# Spin-flip CIS and full CI for a two-orbital bond

## 1. Premises and notation

1. The nuclei are fixed. The Hamiltonian $\hat H$ is nonrelativistic and spin-free, so it commutes with $\hat S^2$, $\hat S_z$ and $\hat S_\pm$. Spin is in units of $\hbar$.
2. The basis is a finite set of real orthonormal spatial orbitals $\phi_p$, the same for both spins. Full configuration interaction (full CI) means diagonalising $\hat H$ among all determinants of this basis with given electron number and $M_S$.
3. The orbitals form three classes: doubly occupied core orbitals $c$, two open shells $x,y\in\{1,2\}$, and empty virtual orbitals $v$.

One-electron integrals are $h_{pq}$. Two-electron integrals are in chemists' notation,

$$(pq|rs)=\iint\phi_p(\mathbf r)\phi_q(\mathbf r)\,\frac{e^2}{4\pi\varepsilon_0|\mathbf r-\mathbf r'|}\,\phi_r(\mathbf r')\phi_s(\mathbf r')\,d^3r\,d^3r'.$$

They are unchanged under $p\leftrightarrow q$, under $r\leftrightarrow s$ and under exchange of the two pairs. As a spin-orbital label, $p$ means spin $\alpha$ and $\bar p$ spin $\beta$. Capitals $P,Q,R,S$ run over both spins, and $\langle PQ\|RS\rangle=(PR|QS)-(PS|QR)$, spin integration included.

With $|C\rangle$ the filled core, the reference is

$$|0\rangle=\hat a_1^\dagger\hat a_2^\dagger|C\rangle .$$

It has $M_S=1$. Every orbital that holds a $\beta$ electron also holds an $\alpha$ electron, so $\hat S_+|0\rangle=0$ and the reference is a pure triplet.

Absorb the Coulomb and exchange field of the core into

$$g_{pq}=h_{pq}+\sum_c\big[2(pq|cc)-(pc|cq)\big],\qquad E_C=E_{\rm nuc}+\sum_c(h_{cc}+g_{cc}),$$

where $E_{\rm nuc}$ is the nuclear repulsion. The two open-shell electrons add a Coulomb term to both Fock matrices and an exchange term to that of their own spin:

$$f^\beta_{pq}=g_{pq}+\sum_x(pq|xx),\qquad f^\alpha_{pq}=f^\beta_{pq}-\sum_x(px|xq). \tag{1}$$

With $J=(11|22)$ and $K=(12|12)$, the reference energy is

$$E_0=E_C+g_{11}+g_{22}+J-K. \tag{2}$$

## 2. The spin-flip matrix

Let $i,j$ be $\alpha$-occupied (core or open) and $a,b$ be $\beta$-empty (open or virtual). The flips

$$|i\to a\rangle=\hat a_{\bar a}^\dagger\hat a_i|0\rangle$$

are orthonormal determinants with $M_S=0$. They do not couple to $|0\rangle$, because $\hat H$ conserves $M_S$. Spin-flip CI with single excitations (SF-CIS) takes $|\Psi\rangle=\sum_{ia}X_{ia}|i\to a\rangle$ with real, normalised amplitudes. Making the energy stationary gives

$$\sum_{jb}A_{ia,jb}X_{jb}=\omega X_{ia},\qquad A_{ia,jb}=\langle i\to a|\hat H-E_0|j\to b\rangle,\qquad E=E_0+\omega .$$

Since $|0\rangle$ is a single determinant, Wick's theorem applies with it as the vacuum. With braces for normal order,

$$\hat H-E_0=\sum_{PQ}f_{PQ}\{\hat a_P^\dagger\hat a_Q\}+\frac14\sum_{PQRS}\langle PQ\|RS\rangle\{\hat a_P^\dagger\hat a_Q^\dagger\hat a_S\hat a_R\}.$$

Here $f_{PQ}$ is diagonal in spin, with the blocks (1).

**One-body part.** There are two full contractions. In the first, the hole operators of bra and ket contract with each other and the particle is scattered. In the second, the particle operators contract and the hole is scattered, through an odd permutation:

$$\langle0|\hat a_i^\dagger\hat a_{\bar a}\{\hat a_P^\dagger\hat a_Q\}\hat a_{\bar b}^\dagger\hat a_j|0\rangle=\delta_{ij}\delta_{P\bar a}\delta_{Q\bar b}-\delta_{ab}\delta_{Pj}\delta_{Qi}.$$

The contribution is $\delta_{ij}f^\beta_{ab}-\delta_{ab}f^\alpha_{ij}$.

**Two-body part.** All four operators in the braces must contract with the four outer ones. The choice $P=\bar a$, $Q=j$, $R=i$, $S=\bar b$ reorders by an even permutation to $(\hat a_{\bar a}^\dagger\hat a_i)(\hat a_j^\dagger\hat a_{\bar b})$. This undoes the flip $j\to b$ and makes the flip $i\to a$, with sign $+$. Swapping $P\leftrightarrow Q$, $R\leftrightarrow S$ or both gives three more equal terms, which cancels the factor $1/4$. What remains is

$$\langle\bar a j\|i\bar b\rangle=(\bar a i|j\bar b)-(\bar a\bar b|ji).$$

Each pair in the first integral joins an $\alpha$ and a $\beta$ function, so spin integration makes it zero. The second integral is the spatial $(ij|ab)$. Hence

$$\boxed{A_{ia,jb}=\delta_{ij}f^\beta_{ab}-\delta_{ab}f^\alpha_{ij}-(ij|ab)} \tag{3}$$

The Coulomb-type term $(ia|jb)$ is absent. No step required the orbitals to be optimised or the Fock matrices to be diagonal.

## 3. The four flips within the open shells

Write $|p\bar q\rangle=\hat a_p^\dagger\hat a_{\bar q}^\dagger|C\rangle$ for orbitals outside the core. Anticommutation gives $\hat a_1|0\rangle=\hat a_2^\dagger|C\rangle$ and $\hat a_2|0\rangle=-\hat a_1^\dagger|C\rangle$, so

$$|2\to1\rangle=|1\bar1\rangle,\quad|1\to2\rangle=-|2\bar2\rangle,\quad|1\to1\rangle=-|2\bar1\rangle,\quad|2\to2\rangle=|1\bar2\rangle. \tag{4}$$

One $\alpha$ and one $\beta$ electron can be placed in two orbitals in four ways, and (4) lists them all. These flips therefore span the $M_S=0$ space of two electrons in two orbitals, the two-in-two CI.

Define

$$U_x=(xx|xx),\qquad t_x=g_{12}+(xx|12),\qquad\Delta=g_{22}-g_{11},$$

$$D_1=U_1-J+K-\Delta,\qquad D_2=U_2-J+K+\Delta .$$

From (1),

$$f^\alpha_{xx}=g_{xx}+J-K,\qquad f^\alpha_{12}=g_{12},$$

$$f^\beta_{xx}=g_{xx}+U_x+J,\qquad f^\beta_{12}=g_{12}+(11|12)+(22|12).$$

Insert these in (3):

- $A_{21,21}=f^\beta_{11}-f^\alpha_{22}-J=D_1$.
- $A_{11,11}=f^\beta_{11}-f^\alpha_{11}-U_1=K$.
- $A_{21,12}=A_{11,22}=-(12|12)=-K$.
- $A_{21,11}=-f^\alpha_{12}-(12|11)=-t_1$.
- $A_{21,22}=f^\beta_{12}-(22|12)=t_1$.

The other elements follow by exchanging the labels 1 and 2 and by the symmetry of $A$. In the order of (4),

$$A^{(4)}=\begin{pmatrix}D_1&-K&-t_1&t_1\\-K&D_2&t_2&-t_2\\-t_1&t_2&K&-K\\t_1&-t_2&-K&K\end{pmatrix}. \tag{5}$$

The CI matrix can also be built without the reference. Two electrons of opposite spin move in the field $g$ and have no mutual exchange term, so the Slater–Condon rules give

$$\langle p\bar q|\hat H-E_C|r\bar s\rangle=g_{pr}\delta_{qs}+\delta_{pr}g_{qs}+(pr|qs). \tag{6}$$

The diagonal elements are $2g_{11}+U_1$, $2g_{22}+U_2$ and, twice, $g_{11}+g_{22}+J$. Subtracting $E_0-E_C$ from (2) leaves $D_1,D_2,K,K$. The two closed shells couple through $K$, as do the two open-shell determinants, and $|x\bar x\rangle$ couples to either open-shell determinant through $t_x$. With the signs of (4), this reproduces (5).

**Exactness.** For two electrons in a basis of two orbitals there are no further flips. SF-CIS then equals full CI in that basis, for any values of the integrals and hence at every bond length.

With core or virtual orbitals present, the two-in-two space lies inside the flip space, which lies inside the full $M_S=0$ space. The variational principle then orders the lowest roots:

$$E_{\text{full CI}}\le E_{\text{SF-CIS}}\le E_{\text{two-in-two}} .$$

## 4. Spin states of the block

Apply $\hat S_-=\sum_p\hat a_{\bar p}^\dagger\hat a_p$ to the reference. Core terms vanish by the Pauli principle and virtual terms because those orbitals are empty. The $M_S=0$ triplet is thus

$$|T\rangle=\frac{\hat S_-|0\rangle}{\sqrt2}=\frac{|1\to1\rangle+|2\to2\rangle}{\sqrt2}=\frac{|1\bar2\rangle-|2\bar1\rangle}{\sqrt2}.$$

The last two columns of (5) sum to zero, so $|T\rangle$ is an eigenvector of the block with $\omega=0$. Each other root is therefore a singlet–triplet gap $E_S-E_T$, positive when the triplet lies lower.

The states $|1\bar1\rangle$, $|2\bar2\rangle$ and $|O\rangle=(|1\bar2\rangle+|2\bar1\rangle)/\sqrt2$ are symmetric in the two spatial labels and hence singlets. In this basis the rest of (5) is

$$A^{S}=\begin{pmatrix}D_1&K&\sqrt2\,t_1\\K&D_2&\sqrt2\,t_2\\\sqrt2\,t_1&\sqrt2\,t_2&2\cdot K\end{pmatrix}. \tag{7}$$

**Symmetric bond.** Let orbitals 1 and 2 be equivalent and localised on the two atoms, so that $\Delta=0$, $U_1=U_2=U$ and $t_1=t_2=t$. The difference of the two closed shells decouples, at $\omega=U-J$. Their normalised sum has diagonal element $U-J+2\cdot K$ and couples to $|O\rangle$ through $2t$. The lower root of this pair is

$$\omega_{\rm b}=2\cdot K+\frac{U-J}{2}-\sqrt{\frac{(U-J)^2}{4}+4t^2}. \tag{8}$$

Let dissociation mean $t,K,J\to0$ at fixed $U>0$. Then $\omega_{\rm b}\to0$ and the state tends to $|O\rangle$, with one electron on each atom and the energy of the triplet.

The single determinant with $(\phi_1+\phi_2)/\sqrt2$ doubly occupied is an equal mixture of the closed-shell sum and $|O\rangle$. It lies at $(U-J)/2+2(t+K)$, which tends to $U/2$. The four flips remove this dissociation error.

**Orbitals of opposite parity.** Let instead $\phi_1$ be even and $\phi_2$ odd under a reflection that leaves the nuclei and the core unchanged. The integrands of $g_{12}$ and $(xx|12)$ are odd, so $t_1=t_2=0$. Then $|O\rangle$ lies at $\omega_O=2\cdot K$, and the closed shells mix to give

$$\omega_\pm=\bar D\pm\sqrt{d^2+K^2},\qquad\bar D=\frac{D_1+D_2}{2},\qquad d=\frac{D_2-D_1}{2}. \tag{9}$$

By the Hellmann–Feynman theorem, the weight of $|2\bar2\rangle$ in the lower root is

$$w_2=\frac{\partial\omega_-}{\partial D_2}=\frac12\left(1-\frac{d}{\sqrt{d^2+K^2}}\right).$$

The mean $\bar D$ is independent of $\Delta$, while $d=\Delta-(U_1-U_2)/2$. For $\bar D>K>0$ and $d>0$, the singlet therefore falls below the triplet when $\Delta$ exceeds

$$\Delta_{\rm c}=\frac{U_1-U_2}{2}+\sqrt{\bar D^2-K^2}. \tag{10}$$

## 5. The remaining flips

At $M_S=0$,

$$\hat S^2=\hat S_-\hat S_+=\sum_{pq}\hat a_{\bar p}^\dagger\hat a_p\hat a_q^\dagger\hat a_{\bar q}.$$

Let this act on a determinant with $n$ singly occupied orbitals. The terms $p=q$ count the unpaired $\beta$ electrons and give $n/2$ times the determinant. The terms $p\ne q$ exchange the spins of an unpaired $\alpha$ and an unpaired $\beta$ electron and give $n^2/4$ other determinants, its spin complements. All have the same spatial occupation numbers.

With $y$ the open shell other than $x$, the flips outside the block are:

| Flip | Unpaired $\alpha$ | Unpaired $\beta$ | $M_S=0$ determinants with these occupations | Flips among them | $\langle\hat S^2\rangle$ |
|---|---|---|---|---|---|
| $c\to x$ | $y$ | $c$ | 2 | 1 | 1 |
| $x\to v$ | $y$ | $v$ | 2 | 1 | 1 |
| $c\to v$ | $1,2$ | $c,v$ | 6 | 1 | 2 |

For $i\ne a$, the occupation numbers identify the orbital that lost an electron and the one that gained it. Each outer flip is thus the sole flip with its occupations, and its spin complements lie outside the flip space.

If $|\Psi\rangle$ contains an outer flip, $\hat S^2|\Psi\rangle$ contains these complements, and no other flip can cancel them. Such a $|\Psi\rangle$ is not a spin eigenfunction. Since $\hat S^2$ does not connect different occupations,

$$\langle\hat S^2\rangle=2\langle T|\Psi\rangle^2+\sum_{cx}X_{cx}^2+\sum_{xv}X_{xv}^2+2\sum_{cv}X_{cv}^2. \tag{11}$$

The coupling of $|T\rangle$ to an outer flip is $\sum_yA_{ia,yy}/\sqrt2$, now summed over both open shells. From (3) and (1),

$$\sum_yA_{cx,yy}=-f^\beta_{cx},\qquad\sum_yA_{xv,yy}=f^\alpha_{xv},\qquad\sum_yA_{cv,yy}=f^\alpha_{cv}-f^\beta_{cv}. \tag{12}$$

A small rotation $\phi_p\to\phi_p+\theta\phi_q$, $\phi_q\to\phi_q-\theta\phi_p$ changes $E_0$ to first order by $2\theta\sum_\sigma(n_{p\sigma}-n_{q\sigma})f^\sigma_{pq}$, where $n_{p\sigma}$ are the reference occupations for spin $\sigma$. Orbitals that make $E_0$ stationary therefore satisfy

$$f^\beta_{cx}=0,\qquad f^\alpha_{xv}=0,\qquad f^\alpha_{cv}+f^\beta_{cv}=0 .$$

This removes the first two couplings in (12) and leaves the third, which equals $-\sum_x(cx|xv)$. With such orbitals, $|T\rangle$ remains an eigenvector at $\omega=0$ if these sums vanish or the flips $c\to v$ are excluded.

## 6. Illustration: singlet–triplet gap of a methylene-type radical

Take a model of a bent triatomic radical of a process plasma, at one fixed geometry. Orbital 1 is an in-plane nonbonding orbital, even under reflection in the molecular plane. Orbital 2 is an out-of-plane orbital, odd under it. Flips out of the core are excluded. All parameters are assumed, and the results are the model's.

Assume $U_1=17$ eV, $U_2=16$ eV, $J=14$ eV, $K=1$ eV and $\Delta=3$ eV. Then $D_1=1.00$ eV and $D_2=6.00$ eV.

The three singlets lie above the triplet by $\omega_-=0.807$ eV, $\omega_O=2.000$ eV and $\omega_+=6.193$ eV. The lowest contains $|2\bar2\rangle$ with weight 3.6 %. By (10), it would become the ground state for $\Delta$ above 3.85 eV.

Now add one even virtual orbital $v$. Assume the coupling $\lambda=(11|1v)=1$ eV, the diagonal element $W=A_{2v,2v}=12$ eV and the exchange integral $K_v=(1v|1v)=1$ eV. Assume also $g_{1v}=(22|1v)=(12|2v)=0$.

Then $f^\alpha_{1v}=0$ by (1) and $f^\alpha_{2v}=0$ by parity, so by (12) the triplet stays at $\omega=0$. The one new even flip is $|2\to v\rangle=|1\bar v\rangle$. Equation (3) gives $A_{21,2v}=\lambda$ and $A_{12,2v}=0$. The rows of the eigenvalue problem for $|1\to2\rangle$ and $|2\to v\rangle$ yield

$$X_{12}=\frac{K}{D_2-\omega}X_{21},\qquad X_{2v}=-\frac{\lambda}{W-\omega}X_{21},$$

and the row for $|2\to1\rangle$ becomes

$$\omega=D_1-\frac{K^2}{D_2-\omega}-\frac{\lambda^2}{W-\omega}. \tag{13}$$

The gap is the lowest root, and (11) gives $\langle\hat S^2\rangle=X_{2v}^2$ after normalisation.

The missing complement is $|v\bar1\rangle$. By (6) it has the same diagonal element $W$, couples to $|1\bar1\rangle$ through $\lambda$, and couples to $|1\bar v\rangle$ through $K_v$. Including it forms the singlet $(|1\bar v\rangle+|v\bar1\rangle)/\sqrt2$, which replaces $\lambda^2$ by $2\lambda^2$ and $W$ by $W+K_v$ in (13).

| Space for the lowest even state | Gap above the triplet (eV) | $\langle\hat S^2\rangle$ |
|---|---|---|
| Single determinant $\lvert1\bar1\rangle$ | 1.000 | 0 |
| Four flips (two-in-two CI) | 0.807 | 0 |
| SF-CIS with $v$ | 0.722 | 0.0075 |
| SF-CIS with $v$, plus the complement | 0.651 | 0 |

The triplet lies lower in every row. The outer flip without its complement recovers 55 % of the lowering that the complete spin pair gives, and it leaves the state spin-contaminated.

The orbital splitting $\Delta$ is varied in the plot, which shows the gap in the four spaces of the table with $U_1$, $U_2$, $J$, $K$, $\lambda$, $W$ and $K_v$ held at their assumed values. The gap falls as $\Delta$ grows, and the four-flip curve crosses the triplet at $\Delta_{\rm c}=3.85$ eV, as (10) predicts. Each enlargement of the space lowers the singlet, which therefore becomes the ground state at a smaller $\Delta$.

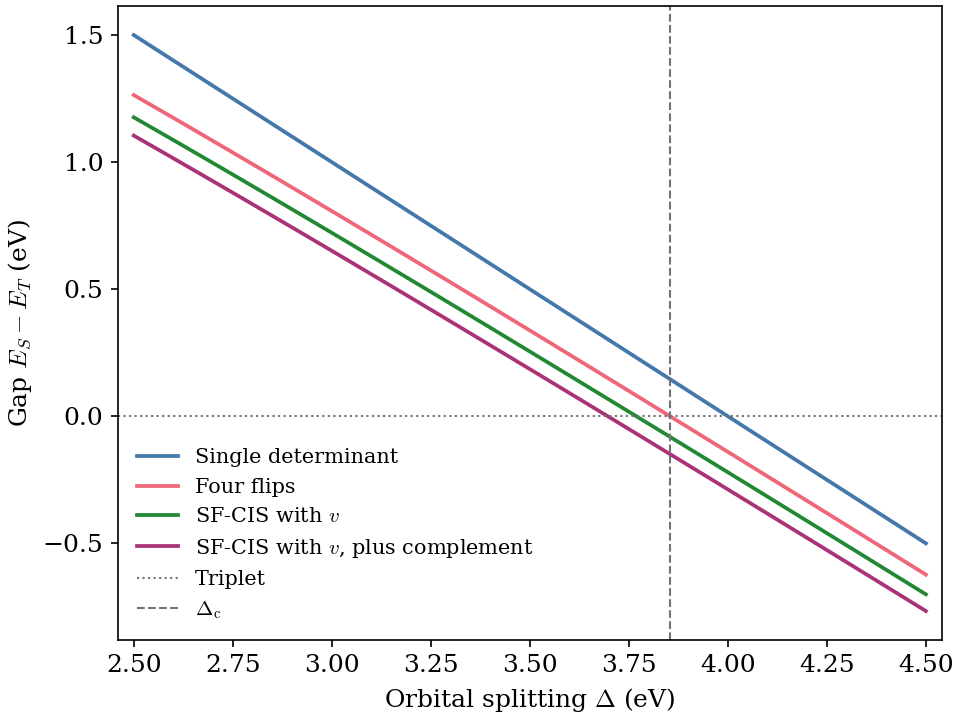

